# Beam time for a folded upset rate: solution key

## Question

A processor cache is irradiated in turn with ion beams $i=1,\dots,m$. Beam $i$ has flux $F_i$ and is on for a time $t_i$, during which $N_i$ upsets are counted. The cache has upset cross-section $\sigma_i$ for this ion. The upset rate in service is the folded sum

$$R=\sum_i w_i\sigma_i ,$$

where $w_i$ is the service particle flux assigned to ion $i$. The total beam-on time $T=\sum_i t_i$ is fixed.

(a) Find the times $t_i$ that minimise the variance of the measured $R$, and the minimum variance, by two different methods.
(b) Evaluate the plan for the model cache specified below.
(c) State what each method assumes.

**Conventions.** All $w_i,\sigma_i,F_i$ are positive, and every $t_i>0$. The counts are independent Poisson variables with means $\mu_i=\sigma_iF_it_i$. The estimator is

$$\hat R=\sum_i w_i\frac{N_i}{F_it_i}.$$

Two abbreviations are used throughout:

$$a_i=w_i\sqrt{\sigma_i/F_i},\qquad A=\sum_i a_i .$$

**Result to be reached.**

$$t_i^*=T\,\frac{a_i}{A},\qquad V_{\min}=\frac{A^2}{T}=\frac1T\Big[\sum_i w_i\sqrt{\sigma_i/F_i}\Big]^2 .$$

## (a) First method: moments and a Lagrange multiplier

**Step 1: variance of one count.** For a Poisson variable $N$ of mean $\mu$,

$$\langle N\rangle=\sum_{n\ge1}\frac{e^{-\mu}\mu^n}{(n-1)!}=\mu,\qquad \langle N(N-1)\rangle=\sum_{n\ge2}\frac{e^{-\mu}\mu^n}{(n-2)!}=\mu^2 .$$

Hence $\operatorname{Var}N=\mu^2+\mu-\mu^2=\mu$.

**Step 2: variance of the folded rate.** Since $\langle N_i\rangle=\sigma_iF_it_i$, the estimator has mean $R$ and is unbiased. Variances of independent terms add, each with the square of its coefficient:

$$V(t)=\sum_i\frac{w_i^2}{F_i^2t_i^2}\,\sigma_iF_it_i=\sum_i\frac{w_i^2\sigma_i}{F_it_i}=\sum_i\frac{a_i^2}{t_i}.$$

**Step 3: stationary point.** Form

$$\mathcal L=\sum_i\frac{a_i^2}{t_i}+\lambda\Big(\sum_i t_i-T\Big).$$

Setting $\partial\mathcal L/\partial t_i=0$ gives

$$-\frac{a_i^2}{t_i^2}+\lambda=0\quad\Rightarrow\quad t_i=\frac{a_i}{\sqrt\lambda}.$$

The positive root is taken because $t_i>0$. Summing over $i$ gives $T=A/\sqrt\lambda$, so $\lambda=A^2/T^2$ and $t_i^*=Ta_i/A$.

**Step 4: the stationary point is the global minimum.** The matrix of second derivatives of $V$ is diagonal, with entries $2a_i^2/t_i^3>0$. Thus $V$ is strictly convex on the convex set of positive times, and it lies above its tangent plane at $t^*$. For any other allowed $t$,

$$V(t)>V(t^*)+\sum_i\frac{\partial V}{\partial t_i}\Big|_{t^*}(t_i-t_i^*)=V(t^*)-\lambda\,(T-T)=V(t^*).$$

**Step 5: minimum value.**

$$V(t^*)=\sum_i a_i^2\,\frac{A}{Ta_i}=\frac{A}{T}\sum_i a_i=\frac{A^2}{T}.$$

## (a) Second method: generating function and a sum of squares

**Step 1: cumulants of the estimator.** For a Poisson variable, $\langle e^{vN}\rangle=\exp[\mu(e^v-1)]$. The counts are independent, so the generating function of $\hat R$ is a product, and its logarithm is

$$K(u)=\ln\langle e^{u\hat R}\rangle=\sum_i\sigma_iF_it_i\left[\exp\!\Big(\frac{u\,w_i}{F_it_i}\Big)-1\right].$$

The first derivative at $u=0$ is the mean, and the second is the variance:

$$K'(0)=\sum_i w_i\sigma_i=R,\qquad V=K''(0)=\sum_i\frac{w_i^2\sigma_i}{F_it_i}=\sum_i\frac{a_i^2}{t_i}.$$

**Step 2: a bound with a free constant.** For every real $c$, a sum of squares divided by positive times is non-negative:

$$0\le\sum_i\frac{(a_i-c\,t_i)^2}{t_i}=V-2cA+c^2T .$$

Therefore $V\ge 2cA-c^2T$.

**Step 3: the strongest bound.** Completing the square in $c$,

$$2cA-c^2T=\frac{A^2}{T}-T\Big(c-\frac AT\Big)^2 .$$

The right side is largest at $c=A/T$. With this choice the expansion in Step 2 becomes the identity

$$V=\frac{A^2}{T}+\sum_i\frac{(a_i-At_i/T)^2}{t_i}.$$

**Step 4: attainment.** The sum vanishes if and only if every bracket vanishes, which requires $t_i=Ta_i/A$. These times are positive and add up to $T$, so they are allowed. They are the unique minimiser, and the minimum is $A^2/T$.

## (b) Plan for a model cache

Three beams are available for a total of 30000 s. The fluxes are given; the cross-sections and weights are assumed parameters of a model cache and its service environment.

| Beam | $F_i$ (cm$^{-2}$ s$^{-1}$), given | $\sigma_i$ (cm$^2$), assumed | $w_i$ (cm$^{-2}$ s$^{-1}$), assumed |
|---|---|---|---|
| 1 | 5 × 10⁴ | 2 × 10⁻⁵ | 4 × 10⁻⁵ |
| 2 | 500 | 3 × 10⁻⁴ | 5 × 10⁻⁶ |
| 3 | 200 | 2 × 10⁻³ | 2 × 10⁻⁷ |

The result of part (a) gives the following times and expected counts $\mu_i=\sigma_iF_it_i^*$.

| Beam | $a_i$ (s$^{-1/2}$) | $t_i^*/T$ | $t_i^*$ (s) | $\mu_i$ |
|---|---|---|---|---|
| 1 | 8.00 × 10⁻¹⁰ | 0.151 | 4520 | 4520 |
| 2 | 3.87 × 10⁻⁹ | 0.730 | 2.19 × 10⁴ | 3290 |
| 3 | 6.32 × 10⁻¹⁰ | 0.119 | 3580 | 1430 |

Beam 2 receives more time than the other two together. The folded rate of the model is $R=$ 2.70 × 10⁻⁹ s$^{-1}$. Its minimum standard deviation is $A/\sqrt T=$ 3.06 × 10⁻¹¹ s$^{-1}$, or 1.13 % of $R$.

**Comparison with equal times.** Setting $t_i=T/3$ gives

$$V_{\rm eq}=\frac3T\sum_i a_i^2,\qquad \frac{V_{\rm eq}}{V_{\min}}=\frac{3\sum_i a_i^2}{A^2}=\text{1.71}.$$

Both variances scale as $1/T$. An equal split would therefore need 5.13 × 10⁴ s to reach the variance that the optimal split reaches in 30000 s.

**Effect of a wrong planning value.** The times depend on cross-sections that are still to be measured. Let $q_i=t_i/T$ be the fractions used, and let $p_i=a_i/A$ be the optimal fractions for the true cross-sections. Dividing the identity of the second method by $A^2/T$ gives

$$\frac{V}{V_{\min}}=1+\sum_i\frac{(p_i-q_i)^2}{q_i}.$$

Suppose the true $\sigma_2$ is 2 times its planning value, while the times in the table are kept. Then $a_2$ grows by the square root of this factor, and the variance exceeds the minimum for the true cross-sections by 1.99 %.

The ratio $V/V_{\min}$, with $V_{\min}$ taken for the true cross-sections, is plotted against the true $\sigma_2$ in units of its planning value, for the times in the table and for equal times; the fluxes, the weights, $\sigma_1$ and $\sigma_3$ are held at their tabulated values. The curve for the tabulated times touches 1 where the planning value is correct and rises slowly on both sides. Equal times give the smaller variance only if the true $\sigma_2$ is below 0.18 times its planning value.

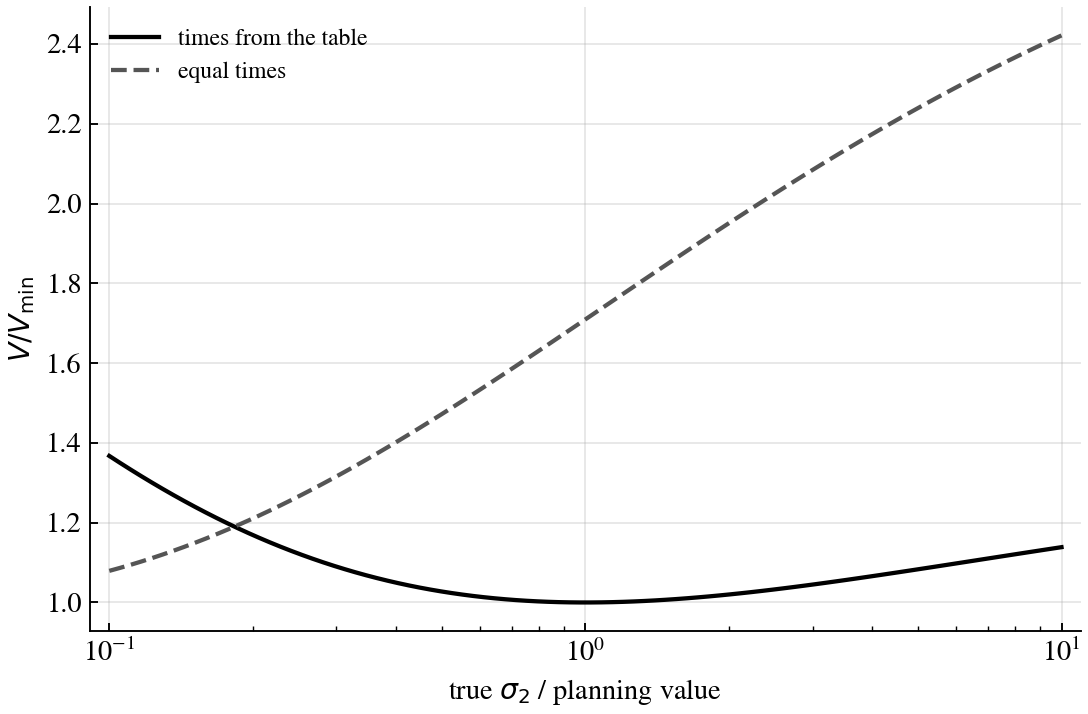

## (c) What each route assumes

**Both routes** take the counts to be independent and Poisson, with constant $\sigma_i$ and $F_i$ during each exposure. The $F_i$ and $w_i$ are known without error, so counting is the sole source of variance. The times are continuous and positive, and $T$ contains beam-on time alone. The optimal plan also requires the ratios of the $\sigma_i$ as planning values.

**The first method** uses the first two moments of each count and the vanishing covariance of different counts. For the optimisation it needs $V$ to be differentiable in the times. The multiplier condition supplies a stationary point; strict convexity is the separate premise that makes it the unique global minimum.

**The second method** uses the full Poisson generating function, and independence enters through its factorisation. The optimisation needs no derivative with respect to the times and no convexity theorem. It rests on $t_i>0$, on the fixed sum $\sum_i t_i=T$, and on the non-negativity of squares. The positivity of the $a_i$ ensures that the times which close the bound are allowed.